Johnson-noise limit of a resistive dot product: the assumption of equilibrium noise

A column of ohmic cells with conductances G_i, driven at voltages V_i, delivers the dot product Σ G_iV_i as a current into a noiseless virtual ground. At full scale every V_i equals V, and the mean current is G_tV, with G_t = Σ G_i. The readout averages this current over a time t. The signal-to-noise power ratio, SNR, is the squared mean of that average divided by its variance. The cells fluctuate independently at a common temperature T.

White Johnson noise has the one-sided spectral density 4kTG_t, with k Boltzmann's constant, and the averaging passes a bandwidth

∫₀^∞ [sin(πft)/(πft)]² df = 1/(2t).

The variance is therefore 2kTG_t/t, and

SNR₀ = G_tV²t/(2kT) = E/(2kT),  (1)

where E = G_tV²t is the energy dissipated in the column. The assumption enters with the density 4kTG_t: the fluctuation–dissipation theorem gives it at zero bias, and Eq. (1) uses it at bias V.

Noise under bias

To drop the assumption, model a cell of conductance G as m identical ohmic barriers in series, each of conductance mG, with m common to all cells. Electrons, of charge magnitude q, cross each barrier as independent forward and backward Poisson streams. Their rates Γ₊ and Γ₋, evaluated at the mean barrier voltage V/m, obey local detailed balance and reproduce the mean current:

Γ₊/Γ₋ = exp(2x), with x = qV/(2mkT),

q(Γ₊ − Γ₋) = GV.

A Poisson count has a variance equal to its mean, so the time-averaged noise source δi_j of barrier j has the variance

q²(Γ₊ + Γ₋)/t = (qGV/t) coth x.

Assume that no charge accumulates between barriers on the time scale t. Each barrier then carries the same fluctuation δI = mG δV_j + δi_j. The fixed cell voltage requires Σ δV_j = 0, so δI = (1/m) Σ δi_j, with variance

(qGV/(mt)) coth x = (2kTG/t) x coth x.

Adding the variances of the cells gives

SNR = E/(2kTF), with F = x coth x.  (2)

The partial-fraction expansion

F = 1 + Σ 2x²/(x² + n²π²), summed over n = 1, 2, …,

together with Σ 1/n² = π²/6, shows that 0 < F − 1 < x²/3 for x > 0, and that x²/3 is the leading term. Equation (1) is thus an upper bound in this model, and its first correction is

SNR = SNR₀ [1 − (qV/(mkT))²/12 + O(x⁴)].  (3)

Size of the correction

Take 128 HfO₂ cells of 10 µS each, read at 0.1 V for 10 ns at 300 K. Then E = 128 fJ and SNR₀ = 1.55 × 10⁷, or 71.9 dB. The barrier counts below are assumed, so the corrections belong to the model and not to HfO₂ itself. The loss is 10 log₁₀ F.

| m | x | x²/3 | F − 1 | SNR | Loss (dB) |
|---|---|---|---|---|---|
| 1 | 1.93 | 1.25 | 1.02 | 7.66 × 10⁶ | 3.05 |
| 4 | 0.484 | 0.0779 | 0.0767 | 1.44 × 10⁷ | 0.321 |
| 10 | 0.193 | 0.0125 | 0.0124 | 1.53 × 10⁷ | 0.0537 |

For 10 barriers the first correction suffices and lowers the SNR by 1.2%. For a single barrier x²/3 exceeds 1, so Eq. (2) must replace Eq. (3): the SNR is about half of SNR₀, although the mean current is still ohmic.

Because F depends on V but not on t, a slower read at lower voltage recovers the loss at fixed energy. The condition V ≤ (2mkT/q)√(3ε) ensures F − 1 < ε. For a single barrier and ε = 0.01, it allows 8.96 mV, at which the same E requires a read of 1250 ns.

Compared with its leading term x²/3, the full excess noise F − 1 of a single barrier, plotted against the read voltage at T = 300 K, is almost the same up to the limit of 8.96 mV, where it reaches ε. At high voltage it falls below x²/3 and tends to grow only linearly in V. Because F depends on V and m only through V/m, the curves for m = 4 and m = 10 have the same shape and reach ε at voltages m times higher.

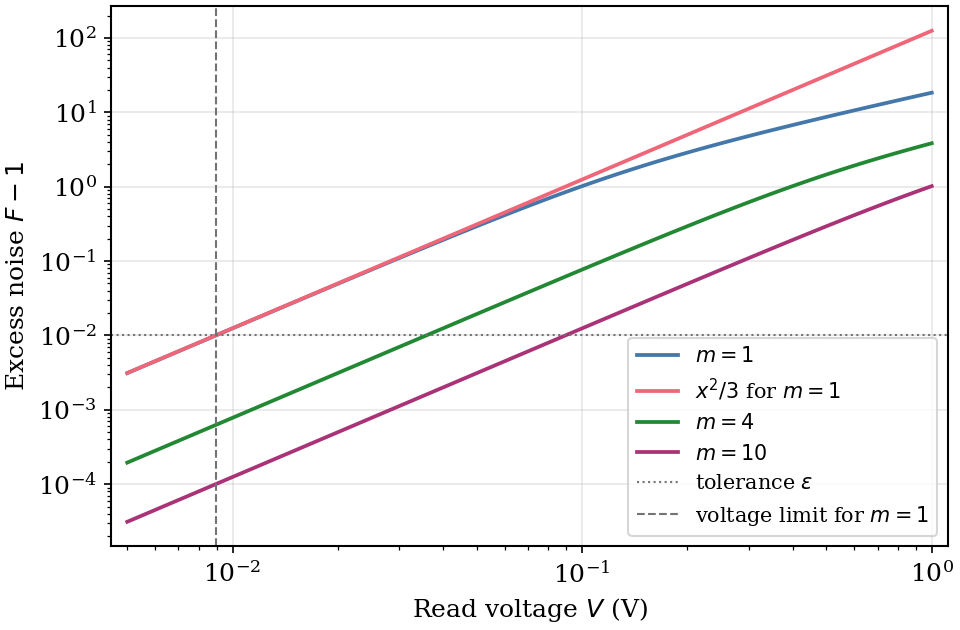

